MEAN DISPLACEMENT COUNT FOR A FLAT RECOIL SPECTRUM

1. Result

An elastic collision gives one atom of a solid a recoil energy T that is distributed uniformly between 0 and Tm. In the Kinchin–Pease step model, with displacement threshold Ed and no energy loss to electrons, the mean number of displaced atoms per elastic collision is

N = Tm/(4Ed)   for Tm ≥ 2Ed.   (1)

The mean is taken over all elastic collisions, including those that displace nothing. The first recoiling atom is included in the count when it is displaced. Equation (1) is an equality of the model down to Tm = 2Ed, and no expansion in Ed/Tm enters it. Since the mean recoil energy is Tm/2, it states that one atom is displaced for each 2Ed of mean recoil energy.

For narrower spectra the count is

N = 0   for Tm ≤ Ed,
N = 1 − Ed/Tm   for Ed ≤ Tm ≤ 2Ed.   (2)

Equations (1) and (2) join at Tm = 2Ed, where both give N = 1/2.

Compared with the straight line Tm/(4Ed), the full count of (1) and (2) is smaller for 0 < Tm < 2Ed and identical from Tm = 2Ed upward. The figure shows both against Tm/Ed, the only parameter on which they depend. The count stays at zero up to Tm = Ed, then rises and meets the line with the same slope at Tm = 2Ed.

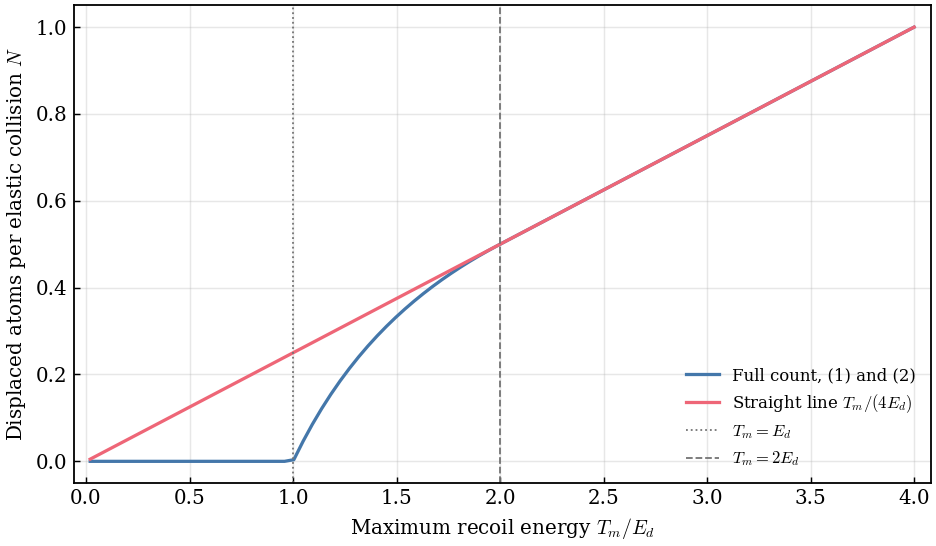

A nonrelativistic neutron of mass m and kinetic energy En produces the flat spectrum when it scatters elastically from an atom of mass M at rest, with a distribution that is isotropic in the centre-of-mass frame. In that case

Tm = Λ En,   Λ = 4mM/(m + M)²,   (3)

and N = Λ En/(4Ed) for En ≥ 2Ed/Λ.

2. Premises and conventions

The atom struck by the incoming particle is called the primary. The collisions between atoms that it sets off form the cascade. All energies are kinetic energies in the rest frame of the solid, and ⟨…⟩ denotes a mean value. The model has five premises.

P1. Flat recoil spectrum. The energy T of the primary has the probability density 1/Tm on 0 ≤ T ≤ Tm.

P2. Binary collisions. The cascade is a sequence of independent two-body collisions between identical atoms. The struck atom is at rest before each collision, and the arrangement of the lattice sites has no influence on the outcome.

P3. No losses. An atom of energy E that gives the energy ε to its partner keeps E − ε. Nothing is passed to electrons, and no binding energy is subtracted.

P4. Flat sharing. The transferred energy ε has the probability density 1/E on 0 ≤ ε ≤ E. The retained energy E − ε then has the same density.

P5. Step rule. An atom with E ≥ 2Ed is called active and makes a further collision. An atom with E < 2Ed is called terminal and is followed no further. A terminal atom counts as one displaced atom if E ≥ Ed and as none if E < Ed. Displaced atoms, once counted, do not recombine with vacant sites.

The step rule expresses the following bookkeeping. A struck atom that receives less than Ed stays on its site. If the struck atom leaves and the projectile keeps less than Ed, the projectile takes over the vacated site. A collision therefore raises the number of displaced atoms when both partners emerge with at least Ed, and otherwise leaves it unchanged. A moving atom with Ed ≤ E < 2Ed cannot supply Ed to both partners, so it stands for one displacement whatever its later collisions are.

The primary is generation 0. Both atoms that emerge from a collision of an atom of generation k are assigned to generation k + 1. The displacement count of a cascade is the number of its terminal atoms with Ed ≤ E < 2Ed.

3. Two preliminary steps

(a) The neutron recoil spectrum

Let the neutron have the speed v, so that En = mv²/2. The centre of mass moves with the speed V = mv/(m + M). In the centre-of-mass frame the atom moves with the speed V against the direction of the neutron, and an elastic collision turns its velocity through the scattering angle θ without changing the magnitude.

In the frame of the solid the atom then has the velocity component V(1 − cos θ) along the incident direction and a transverse component of magnitude V sin θ. Its squared speed is 2V²(1 − cos θ), and its energy is

T = MV²(1 − cos θ) = (Tm/2)(1 − cos θ).   (4)

The largest value is Tm = 2MV² = 4mM En/(m + M)², which is (3). Isotropic scattering makes cos θ uniform between −1 and 1. Because T is linear in cos θ, it is uniform between 0 and Tm, which is P1. For equal masses Λ = 1, so the same argument shows that P4 describes isotropic centre-of-mass scattering of one atom by another.

(b) The cascade is finite

Both derivations need a finite mean number of collisions. Consider the sum of the squared energies of the two atoms that leave a collision. By P3 and P4 its mean is

(1/E) ∫[0, E] (ε² + (E − ε)²) dε = (2/3)E².   (5)

Here and below ∫[a, b] denotes the integral from a to b.

For a primary of energy T, the mean sum of squared energies of the active atoms in generation k is therefore at most (2/3)ᵏT², since leaving out terminal atoms cannot increase the sum. Each active atom contributes at least 4Ed² to it. The mean number of active atoms in generation k is thus at most (2/3)ᵏT²/(4Ed²).

Each active atom makes one collision. Summing the geometric series over all generations bounds the mean number K(T) of collisions in the cascade:

K(T) ≤ 3T²/(4Ed²).   (6)

A cascade with a finite mean number of collisions ends with probability one. Each collision replaces one atom of the list by two, so the number of terminal atoms exceeds the number of collisions by one. The mean displacement count is therefore at most 1 + 3T²/(4Ed²), which is bounded on 0 ≤ T ≤ Tm.

4. First derivation: the damage function and its average

This route finds the mean count ν(T) for a primary of fixed energy T, called the damage function, and then averages it over the recoil spectrum.

Step 1. Values below 2Ed. A primary with T < 2Ed is itself terminal. By P5, ν = 0 for T < Ed and ν = 1 for Ed ≤ T < 2Ed.

Step 2. The first-collision equation. A primary with T ≥ 2Ed makes a collision that leaves two atoms with the energies ε and T − ε. By P2 each of them starts a cascade that obeys the same rules as the original one. The mean count at fixed ε is ν(ε) + ν(T − ε), and averaging with P4 gives

ν(T) = (1/T) ∫[0, T] (ν(ε) + ν(T − ε)) dε.

The substitution ε → T − ε turns the second term into the first, so that

T ν(T) = 2 ∫[0, T] ν(ε) dε   for T ≥ 2Ed.   (7)

Step 3. Solution. By Section 3(b), ν is bounded on every finite interval, so the integral in (7) is a continuous function of T. Equation (7) then makes ν continuous for T ≥ 2Ed, and this in turn makes the integral, and with it ν, differentiable for T > 2Ed. Differentiation gives

ν + T dν/dT = 2ν,   that is,   d(ν/T)/dT = 0.

Hence ν = CT for T ≥ 2Ed, with a constant C.

To fix C, put T = 2Ed in (7). By Step 1 the integral from 0 to 2Ed equals Ed. Thus 2Ed ν(2Ed) = 2Ed, which gives ν(2Ed) = 1 and C = 1/(2Ed). The damage function is

ν(T) = 0   for 0 ≤ T < Ed,
ν(T) = 1   for Ed ≤ T < 2Ed,
ν(T) = T/(2Ed)   for T ≥ 2Ed.   (8)

Step 4. The average. By P1,

N = (1/Tm) ∫[0, Tm] ν(T) dT.

For Tm ≥ 2Ed the three ranges of (8) contribute 0, Ed and (Tm² − 4Ed²)/(4Ed) to the integral. Therefore

N = (1/Tm) (Ed + Tm²/(4Ed) − Ed) = Tm/(4Ed),

which is (1). For Ed ≤ Tm ≤ 2Ed the integral is Tm − Ed, and for Tm ≤ Ed it is zero. These two cases give (2).

Step 5. The cancellation of the threshold terms. Define the departure of the damage function from a straight line through the origin,

δ(T) = ν(T) − T/(2Ed).

It vanishes for T ≥ 2Ed. On the two lower ranges its integrals are

∫[0, Ed] δ dT = −Ed/4,
∫[Ed, 2Ed] δ dT = Ed − 3Ed/4 = +Ed/4.   (9)

The straight line overcounts below the threshold by the same area by which it undercounts on the step. A flat spectrum that covers both ranges weights the two areas equally. The mean of ν is then the mean of T/(2Ed), and no term in Ed/Tm is left over.

5. Second derivation: the terminal spectrum and the energy balance

This route considers the atoms that are present when the cascade has ended. It uses neither the damage function nor equation (7). Take Tm ≥ 2Ed, and call the range 0 ≤ E < 2Ed the terminal window.

Let s(E) dE be the mean number of terminal atoms with energies between E and E + dE, per elastic collision of the incoming particle. The mean includes the average over the energy of the primary. By P5,

N = ∫[Ed, 2Ed] s(E) dE.   (10)

Step 1. The terminal spectrum is flat. A terminal atom is either the primary itself or one of the two products of a collision in the cascade.

The primary has the density 1/Tm. Since Tm ≥ 2Ed, this density covers the whole terminal window and contributes the same amount at every E in it.

A collision is made by an active atom, whose energy E′ is at least 2Ed. By P4 each of the two products has the density 1/E′ between 0 and E′. This range also covers the whole window, so the collision contributes 2/E′ at every E in it.

The energy of an active atom is fixed before the outcome of its own collision is drawn. The contribution of each collision can therefore be averaged at fixed E′ and the results added generation by generation. With E₁, E₂, … the energies of the active atoms of a cascade,

s(E) = 1/Tm + ⟨Σⱼ 2/Eⱼ⟩   for 0 ≤ E < 2Ed.   (11)

Each term of the sum is at most 1/Ed, and the mean number of terms is finite by (6). The right side of (11) is thus finite, and it does not contain E. The terminal spectrum is a constant, s(E) = s₀, across the window.

Step 2. The energy balance fixes the constant. By P3 every collision conserves the sum of the kinetic energies. The cascade ends with probability one, and the energies of its terminal atoms then add up to the energy T of the primary. Taking the mean of this equality gives

∫[0, 2Ed] E s₀ dE = ⟨T⟩ = Tm/2.

The left side is 2Ed² s₀, so

s₀ = Tm/(4Ed²).   (12)

Step 3. The count. The displaced atoms occupy the upper half of the window, which has the width Ed. Equations (10) and (12) give

N = s₀Ed = Tm/(4Ed),

which is (1).

Step 4. Narrower spectra. For Tm < 2Ed there are no active atoms. The terminal spectrum is then the primary spectrum, equal to 1/Tm up to Tm and zero above it, and (10) gives (2). The condition Tm ≥ 2Ed is thus the condition that the primary spectrum fill the terminal window. It cannot be weakened. For Tm ≤ Ed the count is zero while Tm/(4Ed) is positive, and for Ed ≤ Tm < 2Ed

Tm/(4Ed) − (1 − Ed/Tm) = (Tm − 2Ed)²/(4EdTm) > 0.

Step 5. Consequences of the flat terminal spectrum. For Tm ≥ 2Ed the mean number of terminal atoms is 2Ed s₀ = 2N, and the mean number of collisions between atoms is 2N − 1. The displaced atoms end with a mean energy of 3Ed/2 and hold three quarters of the mean recoil energy. On average an equal number of terminal atoms lie below the threshold, with a mean energy of Ed/2, and these hold the remaining quarter. The cost of 2Ed per displacement is the sum of these two mean energies.

Step 6. Direct evaluation of the sum. The constant (12) also follows from (11) without the energy balance. Let aₖ(E) be the mean number of atoms of generation k per unit energy, for 2Ed ≤ E ≤ Tm. Then a₀ = 1/Tm. An atom of energy E comes from a parent of higher energy, so P4 gives

aₖ₊₁(E) = ∫[E, Tm] (2/E′) aₖ(E′) dE′.

With the variable u = 2 ln(Tm/E′), each step of this recursion is one integration over u from zero. By induction,

aₖ(E) = (2 ln(Tm/E))ᵏ/(k! Tm).

The sum over k is an exponential series with the value Tm/E², which is the spectrum of all active atoms. Inserting it in (11) gives

s₀ = 1/Tm + ∫[2Ed, Tm] (2/E)(Tm/E²) dE = 1/Tm + Tm/(4Ed²) − 1/Tm,

in agreement with (12). The integral of Tm/E² itself over the same range is Tm/(2Ed) − 1, which is the collision number 2N − 1 of Step 5.

6. What each route assumes

(a) Common ground

Both routes use binary collisions, the absence of losses, the step rule and the finiteness bound (6). Neither uses a result of the other. The first follows the cascade from its first collision and solves an equation for a function of the primary energy. The second determines the shape of the final spectrum and fixes its height by a conservation law.

(b) The first route

The first route needs the flat sharing law P4 over the whole range of transfers, because that law turns the first-collision equation into (7). It also needs each product to start a cascade whose mean count depends on its energy alone. Energy conservation enters collision by collision, through the argument T − ε.

The recoil spectrum P1 is not used until the average is taken. The damage function (8) therefore serves for any normalised recoil density p(T) with a finite mean, and the definition of δ gives

N = ⟨T⟩/(2Ed) + ∫[0, 2Ed] p(T) δ(T) dT.   (13)

By (9) the last term vanishes if p is constant on the terminal window, whatever its shape at higher energies.

For a density that varies across the window the term need not vanish. The rising density p = 2T/Tm² on 0 ≤ T ≤ Tm, with Tm ≥ 2Ed, has ⟨T⟩ = 2Tm/3. The integral of Tδ over the window is Ed²/6, and (13) becomes

N = Tm/(3Ed) + Ed²/(3Tm²).

(c) The second route

Steps 1 to 3 of the second route need flatness within the terminal window alone. The primary density must be constant there, and so must the combined energy density of the two products of each collision. The shapes of these densities above 2Ed do not enter. Energy conservation is needed for the cascade as a whole, in the form that the terminal atoms carry all the energy of the primary.

It follows that

N = ⟨T⟩/(2Ed)   (14)

holds for every recoil spectrum and every loss-free sharing law that are flat within the window, provided that the mean number of collisions is finite. For P4 and a recoil spectrum with finite ⟨T²⟩ this proviso is proved by (6); in other cases it is a separate premise.

The two routes thus extend the result in different directions. The first admits any recoil spectrum and keeps the sharing law fixed. The second admits a wider class of sharing laws and requires a recoil spectrum that is flat below 2Ed.

(d) The premise of no electronic loss

The role of P3 can be shown by changing it in one respect. Introduce a cutoff Ec with 2Ed ≤ Ec ≤ Tm. Let a primary with T > Ec pass the excess T − Ec to electrons before its first collision, and let the cascade then run without loss. Call the resulting mean count Nc.

In the first route, ν keeps the form (8) up to Ec and has the constant value Ec/(2Ed) above it. The average is

Nc = (1/Tm) (Ec²/(4Ed) + (Tm − Ec)Ec/(2Ed)) = (Ec/(2Ed)) (1 − Ec/(2Tm)).   (15)

In the second route, the terminal spectrum stays flat, because the cutoff changes nothing within the window. The mean energy that enters the cascade falls from Tm/2 to Ec − Ec²/(2Tm), and division by 2Ed gives (15) again. The ratio to the loss-free count is

Nc/N = 1 − (1 − Ec/Tm)².   (16)

It equals one at Ec = Tm and is smaller than one for Ec < Tm. Equation (1) is therefore an upper bound on the count for this family of cutoff models.

7. Example: neutrons in the drift region of a silicon power diode

Neutrons of energy En = 1 MeV and mass m = 1.0087 amu strike a model silicon drift region in which every atom has the mass M = 28.085 amu. The scattering is taken to be elastic, nonrelativistic and isotropic in the centre-of-mass frame, and premises P2 to P5 are applied. The threshold is an assumed parameter, Ed = 20 eV. The counts below belong to this model and are not measured properties of silicon.

Equation (3) gives Λ = 0.134 and Tm = 134 keV, so the mean recoil energy is 66.9 keV. The condition Tm ≥ 2Ed is met for neutron energies of at least 299 eV, and hence at the given energy. The fraction of collisions that displace no atom is Ed/Tm = 1.49 × 10⁻⁴.

Equation (1) gives

N = 1670 displaced atoms per elastic collision.

In the terms of the first route, this is half the count ν(Tm) = 3350 of the most energetic primary. In the terms of the second, the terminal spectrum has the height s₀ = 83.7 atoms per eV, and N is the number of atoms in a band of width 20 eV.

To convert the count to a density, take an assumed atom density n = 5 × 10²² cm⁻³ and an assumed elastic cross-section σ = 3 × 10⁻²⁴ cm². Let the fluence of neutrons of energy En be Φ = 10¹⁰ cm⁻², uniform throughout the region, and assign each cascade to the place of its primary collision. The number of elastic collisions per unit volume is then nσΦ = 1.50 × 10⁹ cm⁻³. The density of displaced atoms is

nσΦN = nσΦ Λ En/(4Ed) = 2.51 × 10¹² cm⁻³,

and the number of displacements per atom is σΦN = 5.02 × 10⁻¹¹. At fixed cross-section and fluence, both are proportional to En and inversely proportional to Ed throughout the range En ≥ 2Ed/Λ.

With an assumed electronic cutoff Ec = 30 keV, which lies between 2Ed and Tm, equation (15) gives Nc = 666 displaced atoms per elastic collision. By (16) this is the fraction 0.398 of the loss-free count.